**Anode hole injection from two electrons and four levels**

An electron enters a p⁺ poly-Si anode, where it is a minority carrier, at energy E above the conduction edge. It scatters off a valence electron, which leaves a hole at depth h below the valence edge. How deep can that hole be?

**Build the model**

Put the energy zero at the valence edge, so the conduction edge lies at Eg. Keep four levels: the entry level at Eg + E, one level at each band edge, and a filled valence level at −h. The two electrons have opposite spins, so they may share an edge level. Both end at the edges, n of them in valence states that were empty before (n = 0, 1 or 2).

*Predict: what are the total energies before and after?*

Before: Eg + E − h
After: (2 − n)Eg

Their difference, after minus before, is

Δ = h − E + (1 − n)Eg.

**Solve it**

Let a real coupling W > 0 connect the two configurations. Relative to the initial energy, the Hamiltonian is

H = [[0, W], [W, Δ]],

with eigenvalues (Δ ± Ω)/2, where Ω = √(Δ² + 4W²). Starting in the first configuration, the probability of finding the second at time t is

P(t) = (4W²/Ω²) sin²(Ωt/2ħ).

*Predict: when can the transfer be complete?*

The peak value 4W²/(Δ² + 4W²) equals 1 if and only if Δ = 0. Hence

h = E + (n − 1)Eg.

For n = 0, 1, 2 this gives E − Eg, E and E + Eg. The case n = 0 needs E ≥ Eg, so that h is not negative.

**Compare with the general statement**

Now let the final conduction electrons carry total kinetic energy K ≥ 0. Keep the empty valence states at the edge, assume filled states exist at the required depth, and impose energy conservation but no momentum condition. Then

h = E + (n − 1)Eg − K.

The maximum, at K = 0, is the model's result.

*Predict: which E lets the hole pass over the barrier?*

Let φh be the depth of the insulator's valence edge below the anode's, with φh > Eg. Over-barrier injection needs h ≥ φh, so it starts at

E = φh + (1 − n)Eg.

**Put in numbers**

Give the model anode the gap of bulk silicon, 1.12 eV at 300 K (compiled value, Wing 2021), and an assumed barrier φh = 4.5 eV.

| Empty valence states filled, n | Maximum hole energy | Threshold E (eV) |
|---|---|---|
| 0 | E − Eg | 5.62 |
| 1 | E | 4.50 |
| 2 | E + Eg | 3.38 |

Check the selectivity with an assumed coupling W = 10 meV. Set E = h = φh. For n = 1, Δ = 0 and the peak probability is 1. For n = 0, Δ = Eg and the peak is 3.19 × 10⁻⁴. As W → 0 at fixed Δ ≠ 0, the peak tends to zero, which leaves the energy-conserving transfer.

Each empty valence state filled lifts the line of maximum hole energy against E by the gap, here fixed at Eg = 1.12 eV. The three parallel lines therefore cross the barrier, held at φh = 4.5 eV, at different electron energies, and these crossings are the thresholds in the table.

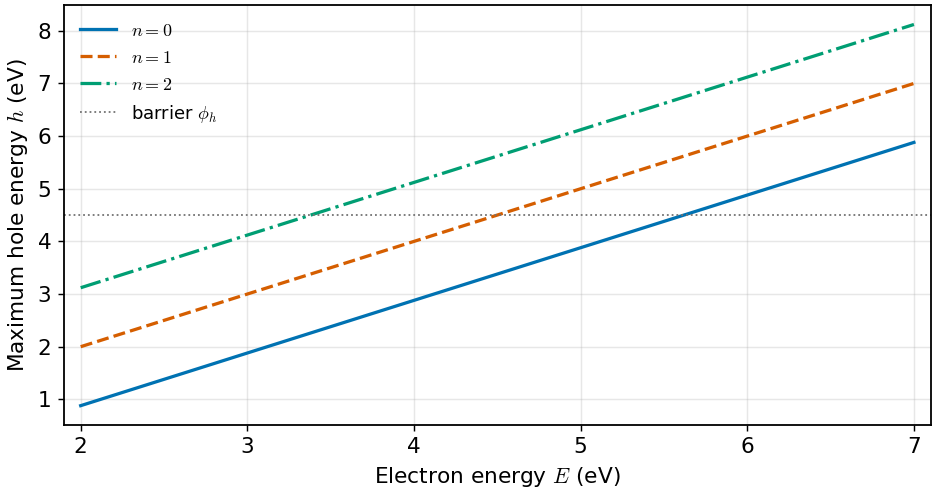

**Test yourself**

An electron enters with E = 5 eV. Which processes can send a hole over the barrier?

*Answer:* The maximum hole energies are 3.88, 5.00 and 6.12 eV for n = 0, 1 and 2. The last two exceed φh, so at least one final state must be an empty valence state.